# Appendix: Precision of three ellipsometers from paired differences

## A.1 Data and question

Three ellipsometers each measure the native oxide thickness once at the same 300 sites on silicon wafers. No site has a reference value, and no tool repeats a reading. The task is to infer the random error of each tool, and its offset from the mean of the three, from the paired differences alone.

Let $x_{ik}$ be the reading of tool $i$ at site $k$, with $k=1,\dots,n$. The paired difference is $D_{ij,k}=x_{ik}-x_{jk}$, its mean over the sites is $m_{ij}$, and its sample variance is

$$
V_{ij}=s_{ij}^2=\frac{1}{\nu}\sum_{k=1}^{n}\left(D_{ij,k}-m_{ij}\right)^2,\qquad \nu=n-1 .
$$

The data below were made for this exercise. The summaries are taken as computed from unrounded readings and then rounded to a step of 0.001 Å.

| Pair | Mean difference $m_{ij}$ (Å) | Standard deviation $s_{ij}$ (Å) |
|---|---:|---:|
| 1, 2 | 0.342 | 0.176 |
| 1, 3 | 0.127 | 0.229 |
| 2, 3 | −0.215 | 0.253 |

The last mean difference follows from the first two, because $D_{23,k}=D_{13,k}-D_{12,k}$ at every site. It carries no further information.

## A.2 Model

The readings are described by

$$
x_{ik}=t_k+b_i+e_{ik}.
$$

Here $t_k$ is the oxide thickness at site $k$, $b_i$ is a constant offset of tool $i$, and $e_{ik}$ is a random error. The premises are:

1. All three tools have unit gain, so $t_k$ enters each reading with the factor 1.
2. The errors have mean zero and variance $v_i=\sigma_i^2$, the same at all sites.
3. Errors of different tools are independent, and so are errors at different sites.

The thicknesses $t_k$ may take any values.

## A.3 Inversion for the error variances

In a paired difference the thickness cancels:

$$
D_{ij,k}=b_i-b_j+e_{ik}-e_{jk}.
$$

The offsets do not affect the variance, and independence removes the cross term. The expected values of the three sample variances are therefore

$$
\langle V_{12}\rangle=v_1+v_2,\qquad
\langle V_{13}\rangle=v_1+v_3,\qquad
\langle V_{23}\rangle=v_2+v_3 .
$$

Adding the first two equations and subtracting the third leaves $2v_1$. With the measured variances in place of the expected ones, this gives the Grubbs estimators

$$
\hat v_1=\frac{V_{12}+V_{13}-V_{23}}{2},\quad
\hat v_2=\frac{V_{12}+V_{23}-V_{13}}{2},\quad
\hat v_3=\frac{V_{13}+V_{23}-V_{12}}{2}.
$$

They are linear in the $V_{ij}$, so they are unbiased under the premises.

For the data above, $V_{12}$ = 0.0310 Å², $V_{13}$ = 0.0524 Å² and $V_{23}$ = 0.0640 Å². Tool 1 then has $\hat v_1$ = 0.00970 Å², and its error standard deviation is $\hat\sigma_1=\sqrt{\hat v_1}$ = 0.0985 Å. The other two tools follow in the same way and are listed in section A.5.

All three estimates are positive here. The formula does not guarantee this: $\hat v_1$ is negative whenever $V_{23}>V_{12}+V_{13}$.

## A.4 Sampling errors of the estimates

A finite number of sites leaves a sampling error in each $V_{ij}$, and the three errors are correlated because the pairs share tools. It is simpler to start from the sample covariances of the errors themselves,

$$
S_{ij}=\frac1\nu\sum_{k=1}^{n}(e_{ik}-\bar e_i)(e_{jk}-\bar e_j).
$$

Since $V_{ij}=S_{ii}+S_{jj}-2S_{ij}$, the estimators become

$$
\hat v_1=S_{11}-S_{12}-S_{13}+S_{23},\qquad
\hat v_2=S_{22}-S_{12}-S_{23}+S_{13}.
$$

A fourth premise is now added: the errors are normally distributed. Subtracting the mean projects the $n$ errors of a tool onto a space of dimension $\nu$. In an orthonormal basis of that space they have $\nu$ independent normal components $z_{ik}$ of variance $v_i$, and

$$
S_{ij}=\frac1\nu\sum_{k=1}^{\nu}z_{ik}z_{jk}.
$$

For a normal variable of mean zero, $\langle z_i^4\rangle=3v_i^2$. Hence

$$
\operatorname{Var}S_{ii}=\frac{2v_i^2}{\nu},\qquad
\operatorname{Var}S_{ij}=\frac{v_iv_j}{\nu}\quad(i\neq j).
$$

Different $S_{ij}$ are uncorrelated. Two diagonal elements are independent, and every other product of two different elements contains an odd power of some $z_i$, whose mean vanishes.

With $Q=v_1v_2+v_1v_3+v_2v_3$, the variances of the terms in $\hat v_1$ add up to the first result below. The second follows from the products of the coefficients that $\hat v_1$ and $\hat v_2$ have in common:

$$
\operatorname{Var}\hat v_i=\frac{2v_i^2+Q}{\nu},\qquad
\operatorname{Cov}(\hat v_1,\hat v_2)=\frac{v_1v_2-v_1v_3-v_2v_3}{\nu}.
$$

The term $Q$ contains $v_2v_3$. As $v_1$ tends to zero, the variance of $\hat v_1$ thus tends to $v_2v_3/\nu$ and not to zero: the noise of the two other tools limits how well a precise tool can be assessed.

How small can $v_1$ be before the sampling error hides it? The figure shows the standard error $\sqrt{\operatorname{Var}\hat v_1}$ against $v_1$ for 300 sites, with $v_2$ and $v_3$ held at the values estimated from the data, 0.0213 Å² and 0.0427 Å². Towards small $v_1$ the curve levels off at its limit and comes to lie above the line where the standard error equals $v_1$, whereas at the estimate for tool 1 it lies well below that line.

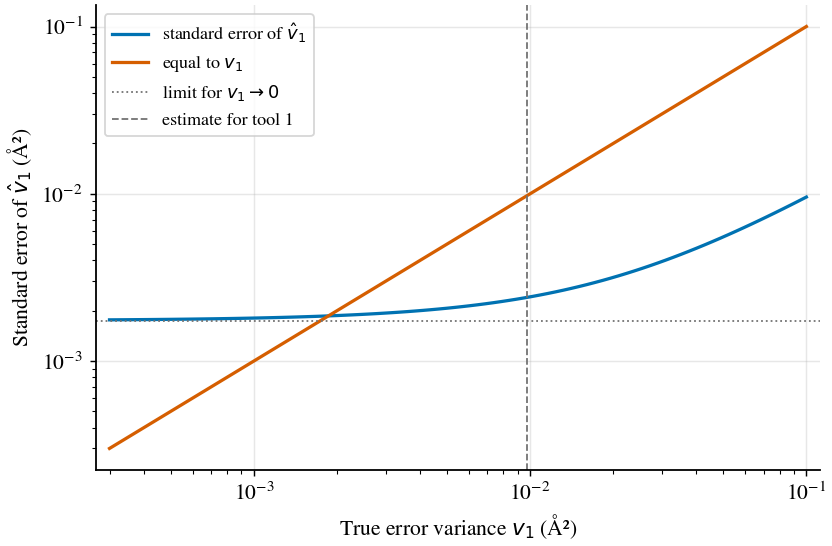

The standard error $u(\hat v_i)$ is the square root of $\operatorname{Var}\hat v_i$, evaluated with the estimates in place of the unknown $v_i$. To first order, $\sigma=\sqrt v$ gives

$$
u(\hat\sigma_i)=\frac{u(\hat v_i)}{2\hat\sigma_i}.
$$

## A.5 Inferred precision

| Tool | $\hat v_i$ (Å²) | $u(\hat v_i)$ (Å²) | $\hat\sigma_i$ (Å) | $u(\hat\sigma_i)$ (Å) |
|---|---:|---:|---:|---:|
| 1 | 0.00970 | 0.00240 | 0.0985 | 0.0122 |
| 2 | 0.0213 | 0.00285 | 0.146 | 0.00978 |
| 3 | 0.0427 | 0.00416 | 0.207 | 0.0101 |

Tool 1 has the smallest estimated error variance and tool 3 the largest. Whether tools 1 and 2 are resolved from each other depends on the error of the difference $\hat v_2-\hat v_1=V_{23}-V_{13}$. Its variance includes the covariance:

$$
\operatorname{Var}(\hat v_2-\hat v_1)
=\operatorname{Var}\hat v_1+\operatorname{Var}\hat v_2-2\operatorname{Cov}(\hat v_1,\hat v_2)
=\frac{2v_1^2+2v_2^2+4v_3(v_1+v_2)}{\nu}.
$$

The estimated correlation coefficient of $\hat v_1$ and $\hat v_2$ is −0.546. The difference is 0.0116 Å² with a standard error of 0.00462 Å², a ratio of 2.50. Without the covariance the standard error would come out as 0.00373 Å², which is too small, and the separation of the two tools would be overstated.

The formula for $\operatorname{Var}\hat v_i$ in section A.4 sets the number of sites for a required precision. For a relative standard error $\varepsilon$ of $\hat v_1$,

$$
n=1+\frac{2v_1^2+Q}{\varepsilon^2v_1^2}.
$$

With the inferred variances and $\varepsilon$ = 0.1, this gives $n$ ≈ 1826.

## A.6 Rounding of the data

Let the unrounded standard deviations be $s_{ij}+\delta_{ij}$ with $|\delta_{ij}|\le r$, where $r$ is half the rounding step. The estimate for tool 1 then changes by

$$
\Delta\hat v_1=s_{12}\delta_{12}+s_{13}\delta_{13}-s_{23}\delta_{23}
+\frac{\delta_{12}^2+\delta_{13}^2-\delta_{23}^2}{2}.
$$

Each $s_{ij}$ exceeds $r$, so this expression rises with $\delta_{12}$ and $\delta_{13}$ and falls with $\delta_{23}$. Its largest magnitude is reached at $\delta_{12}=\delta_{13}=r$ and $\delta_{23}=-r$:

$$
|\Delta\hat v_1|\le r\,(s_{12}+s_{13}+s_{23})+\frac{r^2}{2}.
$$

The bound is symmetric in the three pairs and holds for all three tools. Here it equals 3.29 × 10⁻⁴ Å², which is smaller than each of the standard errors in section A.5. The number of sites, not the rounding, therefore dominates the stated uncertainty.

## A.7 Relative offsets

The mean differences determine the offsets up to a common constant. Adding the same amount to all $b_i$ leaves every $m_{ij}$ unchanged, so the absolute offsets cannot be inferred. Relative to the mean of the three tools, $\beta_i=b_i-(b_1+b_2+b_3)/3$, the estimates are

$$
\hat\beta_1=\frac{m_{12}+m_{13}}{3},\qquad
\hat\beta_2=\frac{m_{13}-2m_{12}}{3},\qquad
\hat\beta_3=\frac{m_{12}-2m_{13}}{3}.
$$

The error of $\hat\beta_1$ is $(2\bar e_1-\bar e_2-\bar e_3)/3$, and each mean error $\bar e_i$ has the variance $v_i/n$. Thus

$$
\operatorname{Var}\hat\beta_1=\frac{4v_1+v_2+v_3}{9n},
$$

and for the other tools the factor 4 moves to their own variance. The inferred precisions thereby supply the errors of the offsets:

| Tool | $\hat\beta_i$ (Å) | Standard error (Å) |
|---|---:|---:|
| 1 | 0.156 | 0.00617 |
| 2 | −0.186 | 0.00714 |
| 3 | 0.0293 | 0.00865 |

Rounding of $m_{12}$ and $m_{13}$ shifts any of these offsets by at most $r$ = 5.00 × 10⁻⁴ Å, since the magnitudes of the coefficients sum to at most 1.

## A.8 What the data cannot test

Three variances determine three parameters, and no equation is left over to check the premises. Let tool $i$ have gain $g_i$, let the errors of tools $i$ and $j$ have covariance $c_{ij}$, and let $\tau^2$ be the sample variance of the thicknesses $t_k$, taken as fixed. The expected value of the estimator becomes

$$
\langle\hat v_1\rangle=v_1-c_{12}-c_{13}+c_{23}+(g_1-g_2)(g_1-g_3)\,\tau^2 .
$$

**Shared errors.** If all pairs have the same covariance $c$, each estimate is lowered by $c$. Raising every $v_i$ by $c$ at the same time leaves all $\langle V_{ij}\rangle$ as they were. The paired differences therefore cannot reveal an error component common to all three tools.

**Unequal gains.** If tool 2 alone departs from unit gain, by $g$, the gain term vanishes for tools 1 and 3. For tool 2 it equals $g^2\tau^2$. With an assumed gain error of 0.02 and an assumed thickness spread $\tau$ of 1.0 Å, $\hat v_2$ is raised by 4.00 × 10⁻⁴ Å² on average. In this model case the shift is smaller than the standard error of $\hat v_2$.

Under the premises of sections A.2 and A.4, the inferred error standard deviations are 0.0985 ± 0.012 Å for tool 1, 0.146 ± 0.0098 Å for tool 2 and 0.207 ± 0.010 Å for tool 3, where ± denotes one standard error from sampling.